# The pressure shift of a dissociating adiabatic flame

## Premises

**Student:** The enthalpy of an ideal gas does not depend on pressure, and an adiabatic flame conserves enthalpy. Why should the flame temperature depend on pressure at all?

**Lecturer:** Because the enthalpy of a mixture depends on its composition, and the equilibrium composition depends on pressure. We will find the resulting slope $dT/d\ln P$ for products with one dissociation equilibrium, and prove that it lies between zero and $RT^2/D$. Here $T$ is the flame temperature, $P$ the pressure, $R$ the gas constant and $D$ the molar dissociation enthalpy. We write $\ln P$ for $\ln(P/P^\circ)$, where $P^\circ$ is a fixed standard pressure. There are four premises.

1. Feed and products are ideal-gas mixtures. Species $i$ has a molar enthalpy $h_i(T)$, a standard molar entropy $s_i^\circ(T)$ and a continuous, positive heat capacity $c_i=dh_i/dT=T\,ds_i^\circ/dT$.
2. The feed has the elemental composition of a molecule AB. The products consist of AB, A and B and of no other species, and they are in equilibrium under AB ⇌ A + B. The case A₂ ⇌ A + A is included by reading AB as A₂ and B as A.
3. The flame is a steady flow at constant pressure, with no heat exchange, no shaft work and no change of kinetic or potential energy. The temperature and composition of the feed are the same at every pressure.
4. A flame state exists at each pressure considered, and $D(T)=h_{\rm A}+h_{\rm B}-h_{\rm AB}$ is positive over the temperatures considered.

Every extensive quantity is counted per initial mole, meaning the amount of product that would be one mole of AB if none of it were dissociated.

**Student:** Compressing a gas heats it even when nothing dissociates. Have you left that out?

**Lecturer:** We are comparing separate flames, each fed at the same temperature and each burning at its own pressure, so no parcel of product is compressed from one pressure to another. By premise 3 and the steady-flow energy balance, the product enthalpy $H$ equals the feed enthalpy. By premise 1, the feed enthalpy does not depend on pressure. The whole family of flames therefore obeys

$$H=H_{\rm feed}=\text{constant}. \tag{1}$$

If the product composition were fixed, $H$ would be a strictly increasing function of $T$ with no dependence on $P$, and (1) would give the same temperature at every pressure. Any shift must come from a change of composition.

## The equilibrium composition

**Lecturer:** Let $a$ be the dissociated fraction. One initial mole gives $1-a$ moles of AB and $a$ moles each of A and B, which makes $1+a$ moles in all. The mole fractions are

$$x_{\rm AB}=\frac{1-a}{1+a},\qquad x_{\rm A}=x_{\rm B}=\frac{a}{1+a}.$$

In an ideal-gas mixture the chemical potential of species $i$ is $\mu_i=h_i-Ts_i^\circ+RT\ln(x_iP/P^\circ)$. Equilibrium requires $\mu_{\rm A}+\mu_{\rm B}=\mu_{\rm AB}$. With $\Delta s^\circ=s_{\rm A}^\circ+s_{\rm B}^\circ-s_{\rm AB}^\circ$, collecting the logarithms on one side gives

$$\frac{x_{\rm A}x_{\rm B}}{x_{\rm AB}}\frac{P}{P^\circ}=K(T),\qquad \ln K=-\frac{D}{RT}+\frac{\Delta s^\circ}{R}. \tag{2}$$

The mole fractions above make the quotient $x_{\rm A}x_{\rm B}/x_{\rm AB}$ equal to $a^2/[(1+a)(1-a)]=a^2/(1-a^2)$.

**Student:** That cannot cover A₂ as well. Its two fragments are the same species, so their mole fraction is twice as large.

**Lecturer:** For A₂ the fragment has $x_{\rm A}=2a/(1+a)$, and the quotient $x_{\rm A}^2/x_{\rm A_2}$ is $4a^2/(1-a^2)$. Both cases are contained in

$$K(T)=\lambda\,\frac{a^2}{1-a^2}\,\frac{P}{P^\circ}, \tag{3}$$

with $\lambda=1$ for AB and $\lambda=4$ for A₂. Solving for the positive root gives

$$a=\sqrt{\frac{K}{K+\lambda P/P^\circ}}. \tag{4}$$

Since $K$ and $P$ are finite and positive, $a$ lies strictly between 0 and 1. The factor $\lambda$ affects the value of $a$ at given $T$ and $P$, but it is a constant and will vanish when we differentiate the logarithm of (3).

## How the dissociated fraction responds

**Student:** To differentiate $K$ you will use the van 't Hoff equation. Does that not assume a constant $D$, which your premises do not grant?

**Lecturer:** We can differentiate (2) with the temperature dependence kept. Put $\Delta c=c_{\rm A}+c_{\rm B}-c_{\rm AB}$, which may itself depend on $T$. Premise 1 gives $dD/dT=\Delta c$ and $d\Delta s^\circ/dT=\Delta c/T$, so

$$\frac{d\ln K}{dT}=\frac{D}{RT^2}-\frac{\Delta c}{RT}+\frac{\Delta c}{RT}=\frac{D}{RT^2}. \tag{5}$$

The two heat-capacity terms cancel. Equation (5) thus holds for a varying $D$, provided that $D$ is taken at the temperature $T$ itself.

Next take the logarithm of (3):

$$\ln K=\ln\lambda+2\ln a-\ln(1-a^2)+\ln P.$$

The derivative of the terms that contain $a$ is

$$\frac{2}{a}+\frac{2a}{1-a^2}=\frac{2(1-a^2)+2a^2}{a(1-a^2)}=\frac{2}{a(1-a^2)}.$$

We name its reciprocal

$$b=\frac{a(1-a^2)}{2}, \tag{6}$$

which is positive because $0<a<1$. The differential of the logarithmic equation is then $d\ln K=da/b+d\ln P$. Inserting (5) and solving for $da$ gives

$$da=b\left(\frac{D}{RT^2}\,dT-d\ln P\right). \tag{7}$$

Heating at fixed pressure increases the dissociation, and raising the pressure at fixed temperature reduces it. The factor $\lambda$ has dropped out, so (7) serves for both kinds of molecule.

## The enthalpy balance

**Lecturer:** An ideal-gas mixture has no enthalpy of mixing, so the enthalpy per initial mole is

$$H=(1-a)\,h_{\rm AB}+a\,(h_{\rm A}+h_{\rm B})=h_{\rm AB}(T)+a\,D(T). \tag{8}$$

Its differential is

$$dH=C_f\,dT+D\,da,\qquad C_f=(1-a)\,c_{\rm AB}+a\,(c_{\rm A}+c_{\rm B}). \tag{9}$$

The coefficient $C_f$ is the frozen heat capacity, the heat capacity at constant pressure with the composition held fixed. It is positive, being a sum of positive heat capacities with positive weights.

**Student:** The product $aD$ in (8) should also give a term $a\,dD$, and I do not see it in (9). And should the heat capacity not be divided by the $1+a$ moles that are present?

**Lecturer:** The term is $a\,dD=a\,\Delta c\,dT$, and it is inside $C_f$, because the definition in (9) can be rearranged to $C_f=c_{\rm AB}+a\,\Delta c$. As for the division, (1) holds for a fixed quantity of matter, which the initial mole is. A mole of the mixture contains a quantity of matter that changes with $a$. Both terms of (9) must refer to the same initial mole, so $C_f$ is $1+a$ times the frozen heat capacity per mole of mixture.

Now substitute (7) into (9):

$$dH=\left(C_f+C_r\right)dT-D\,b\;d\ln P,\qquad C_r=\frac{D^2b}{RT^2}. \tag{10}$$

The quantity $C_r$ is the reactive heat capacity. It is the enthalpy per unit temperature rise that goes into further dissociation when the mixture is heated at constant pressure and stays in equilibrium.

**Student:** Before you set $dH=0$, how do you know that the flame temperature is a single smooth function of pressure? The balance is nonlinear and might have several solutions.

**Lecturer:** At fixed pressure, (10) gives $\partial H/\partial T=C_f+C_r$, which is positive. The equilibrium enthalpy therefore increases strictly with temperature, and (1) has at most one solution. Premise 4 says that it has one. The partial derivatives in (10) are continuous and $\partial H/\partial T$ does not vanish, so the implicit function theorem makes that solution a differentiable function $T(P)$.

Along this function $dH=0$. Writing $\sigma$ for the slope, we obtain from (10)

$$\boxed{\;\sigma\equiv\left(\frac{\partial T}{\partial\ln P}\right)_H=\frac{D\,b}{C_f+\dfrac{D^2b}{RT^2}}\;} \tag{11}$$

with $a$, $b$, $D$ and $C_f$ all evaluated in the flame state.

## The bound

**Lecturer:** Define the temperature scale

$$\theta=\frac{RT^2}{D}.$$

By the definition of $C_r$, the numerator of (11) is $Db=\theta C_r$. Hence

$$\sigma=\theta\,\frac{C_r}{C_f+C_r}. \tag{12}$$

Both heat capacities are positive, so the fraction lies strictly between 0 and 1. Premise 4 makes $\theta$ positive. It follows that

$$\boxed{\;0<\left(\frac{\partial T}{\partial\ln P}\right)_H<\frac{RT^2}{D}\;} \tag{13}$$

for every flame that satisfies the four premises, whatever its dissociated fraction.

**Student:** The heat capacity and the dissociated fraction have both disappeared from the upper limit. Why should an energy balance be limited by a quantity that contains neither?

**Lecturer:** Set $da=0$ in (7), and you find $dT/d\ln P=\theta$. Thus $\theta$ is the slope of a line of constant composition: it is the warming that would just undo the effect of the pressure rise on the equilibrium. If the flame followed that line, it would become hotter with no recombination, and by (9) its enthalpy would rise by $C_f\,\theta\,d\ln P$. That contradicts (1). Some recombination has to supply the enthalpy for the warming, and so the warming must fall short of $\theta\,d\ln P$.

The amount of recombination follows from putting (12) into (7):

$$\left(\frac{\partial a}{\partial\ln P}\right)_H=b\left(\frac{\sigma}{\theta}-1\right)=-\,b\,\frac{C_f}{C_f+C_r}. \tag{14}$$

This is negative, and smaller in magnitude than the isothermal response $-b$. Multiplying it by $-D$ gives $C_f\,\sigma$, so the enthalpy released by recombination equals the enthalpy taken up in warming.

**Student:** I still distrust the dependence on $D$. If $D$ tends to zero, recombination releases nothing and the shift should vanish, yet your bound grows without limit.

**Lecturer:** Take the reciprocal of (11):

$$\frac{1}{\sigma}=\frac{C_f}{Db}+\frac{D}{RT^2}. \tag{15}$$

Each of the two terms is positive, so $1/\sigma$ exceeds each of them. Besides (13) we therefore have a second bound, $\sigma<Db/C_f$. This is the slope that (9) would give if the fraction fell at the isothermal rate $-b$, with no opposing effect of the warming. It tends to zero with $D$, as you require. It also tends to zero as $a$ approaches 0 or 1 at fixed $D$ and $C_f$, because $b$ does.

The ratio of the second bound to the first is $Db/(C_f\theta)=C_r/C_f$. The bound $\theta$ is thus the tighter of the two when the reactive heat capacity exceeds the frozen one.

**Student:** But $b$ cannot grow without limit, so the fraction in (12) cannot come arbitrarily near to 1. Could you not replace $\theta$ by some fixed smaller multiple of it?

**Lecturer:** The limit on $b$ does sharpen the bound for given $T$, $D$ and $C_f$. From (6), $db/da=(1-3a^2)/2$, which vanishes at $a=1/\sqrt3$. Since $b$ is zero at both ends of the interval and positive between them, this point is its maximum, and $b\le 1/(3\sqrt3)$. Using this in (15) gives

$$\sigma\le\frac{\theta}{1+3\sqrt3\,C_fRT^2/D^2}. \tag{16}$$

No fixed multiple smaller than 1 follows, however, because

$$\frac{C_r}{C_f}=b\,\frac{R}{C_f}\left(\frac{D}{RT}\right)^2,$$

and the premises put no ceiling on $D/RT$. Consider a sequence of models with the same $T$, $P$, $a$ and $C_f$, in which $D$ increases, $\Delta s^\circ$ increases with it so as to keep $K$ in (2) fixed, and the feed enthalpy is chosen to satisfy (1). Along this sequence $C_r/C_f$ grows without limit, and $\sigma/\theta$ tends to 1. The coefficient 1 in (13) is therefore the smallest that holds for all systems obeying the premises.

## A finite change of pressure

**Student:** Then for a step from $P_1$ to a higher pressure $P_2$, may I take $\theta$ at the first flame and multiply it by $\ln(P_2/P_1)$ to bound the temperature rise?

**Lecturer:** That does not follow from (13), because $\theta$ depends on the temperature, which changes along the way. Divide (13) by $T^2$ before integrating:

$$\frac{d}{d\ln P}\left(-\frac1T\right)=\frac{\sigma}{T^2}<\frac{R}{D(T)}.$$

Since $\sigma>0$, the temperature rises steadily from $T_1$ to $T_2$. Let $D_{\min}$ be the least value of $D$ in that interval, and put $L=\ln(P_2/P_1)$. Integration over $\ln P$ gives

$$0<\frac1{T_1}-\frac1{T_2}<\frac{R\,L}{D_{\min}}. \tag{17}$$

If in addition $\Delta c\ge0$ throughout the interval, $D$ does not decrease with temperature and $D_{\min}=D(T_1)$. With $\theta_1=RT_1^2/D(T_1)$, the upper inequality becomes $1/T_2>(1-\theta_1L/T_1)/T_1$. Provided that $\theta_1L<T_1$, both sides are positive and we may invert them. Subtracting $T_1$ then leaves

$$T_2-T_1<\frac{\theta_1L}{1-\theta_1L/T_1}. \tag{18}$$

Your product is the numerator, and the denominator allows for the growth of $\theta$ with temperature.

## Numerical illustration: a model hydrogen–fluorine flame

**Lecturer:** Take a stoichiometric feed of H₂ and F₂ at $T_0$ = 300 K, burning at $P_1$ = 1 bar, with the standard pressure $P^\circ$ = 1 bar. Half a mole of each gas makes one initial mole of HF. The equilibrium is HF ⇌ H + F, so $\lambda=1$.

**Student:** The atoms could also pair up as H₂ and F₂. What happens to those species, and where do the thermochemical data come from?

**Lecturer:** Premise 2 excludes them, so the products of our model are HF, H and F. Its thermochemistry is set by the following assumed round parameters, and every result below belongs to this model.

- The enthalpy released in forming one mole of undissociated HF from the feed at $T_0$ is $Q$ = 270 kJ/mol.
- The dissociation enthalpy at $T_0$ is $D_0$ = 570 kJ/mol.
- The standard dissociation entropy at $T_0$ is $\Delta s_0^\circ$ = 100 J/(mol K).
- The heat capacities are constant, with $c_{\rm HF}/R$ = 4 and $c_{\rm H}/R=c_{\rm F}/R$ = 2.5.

These give $\Delta c/R$ = 1.0. Integrating $dD/dT=\Delta c$ and $d\Delta s^\circ/dT=\Delta c/T$ gives

$$D(T)=D_0+\Delta c\,(T-T_0),\qquad \Delta s^\circ(T)=\Delta s_0^\circ+\Delta c\,\ln\frac{T}{T_0},$$

and (2) then fixes $K(T)$. Because $\Delta c$ is positive, $D$ is positive at all temperatures above $T_0$. The feed enthalpy is $h_{\rm HF}(T_0)+Q$, so (1) and (8) become

$$c_{\rm HF}\,(T-T_0)+a\,D(T)=Q. \tag{19}$$

**Student:** Premise 4 also demands that a flame state exist. Does it for these parameters?

**Lecturer:** The fraction required by (19) falls from $Q/D_0$ = 0.474 at $T_0$ to zero at $T_0+Q/c_{\rm HF}$ = 8418 K. The equilibrium fraction (4) starts below $Q/D_0$ at $T_0$, is positive, and rises with temperature. The two continuous curves therefore cross once. Solving (4) and (19) together at $P_1$ gives this flame state.

| Quantity | Value in the model |
|---|---|
| Flame temperature $T_1$ | 4142 K |
| Dissociated fraction $a$ | 0.236 |
| $b=a(1-a^2)/2$ | 0.112 |
| Dissociation enthalpy $D(T_1)$ | 601.9 kJ/mol |
| Frozen heat capacity $C_f$ | 35.2 J/(mol K) |
| Reactive heat capacity $C_r$ | 283 J/(mol K) |

Equation (11) gives a slope $\sigma$ = 211 K per unit of $\ln P$, and the bound (13) is $\theta_1$ = 237 K. The sharpened bound (16) lies between them, at 221 K. Since $C_r$ exceeds $C_f$, the other bound, $Db/C_f$ = 1910 K, is the weaker one. By (14), the dissociated fraction changes by −0.0123 per unit of $\ln P$.

The slope $\sigma$ stays below both $\theta$ and the sharpened bound (16) at every pressure in the figure, where the model flame is solved anew at each $P$ with the feed at 300 K and the thermochemical parameters held fixed. All three curves rise with pressure as the flame becomes hotter. The slope lies close to $\theta$ at low pressure and falls further short of it at high pressure, where $C_r$ is a smaller share of $C_f+C_r$.

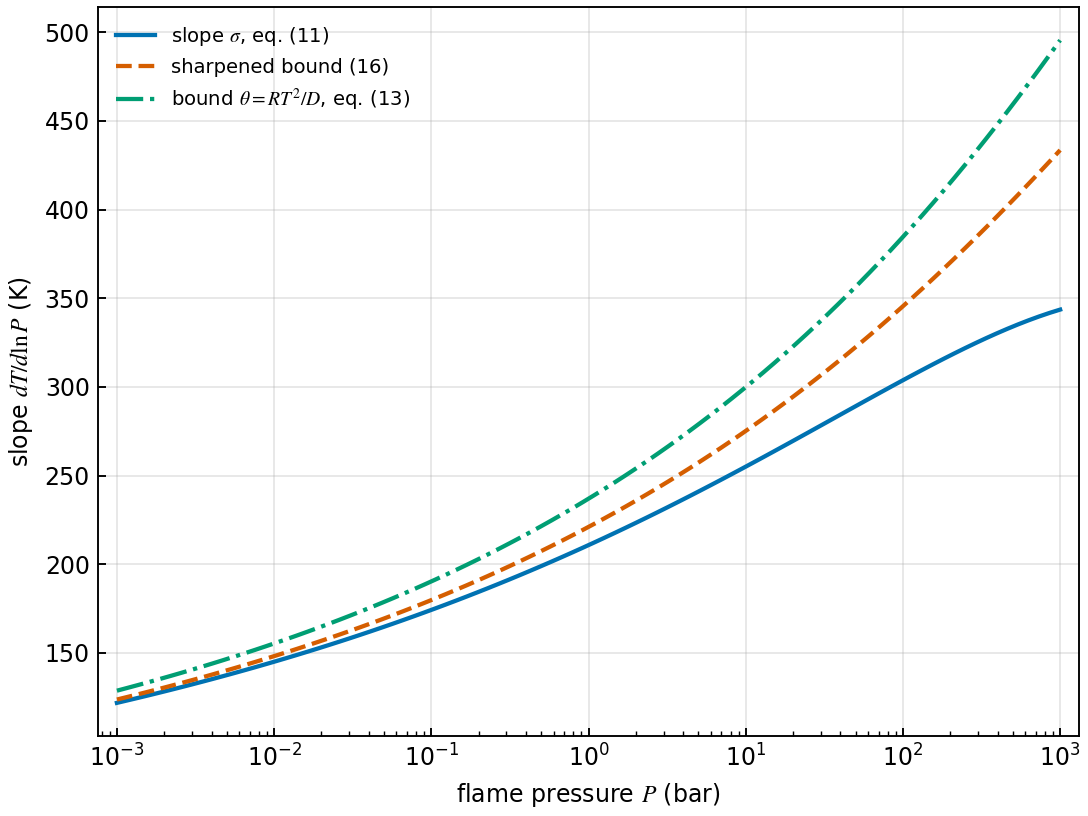

**Student:** Those slopes all come from the formulas we are trying to check. Does the flame temperature move that way if you solve for it again at other pressures?

**Lecturer:** Solve (4) and (19) at the two pressures $P_1e^{-\delta}$ and $P_1e^{\delta}$ with $\delta$ = 0.01, using no derivative. The temperatures are 4139.54 K and 4143.76 K. Their difference divided by $2\delta$ is 211 K, in agreement with (11).

For a finite step, solve the same two equations at $P_2$ = 10 bar. The dissociated fraction falls to 0.205 and the temperature rises to 4676 K, an increase of 535 K. The conditions of (18) are met, since $\Delta c$ is positive and $\theta_1L/T_1$ = 0.132 is less than 1. That inequality limits the increase to 628 K, and the computed increase lies below it.

At 1 bar, then, the model hydrogen–fluorine flame warms by 211 K per unit of $\ln P$, which is the fraction $C_r/(C_f+C_r)$ = 0.889 of its bound $RT^2/D$ = 237 K.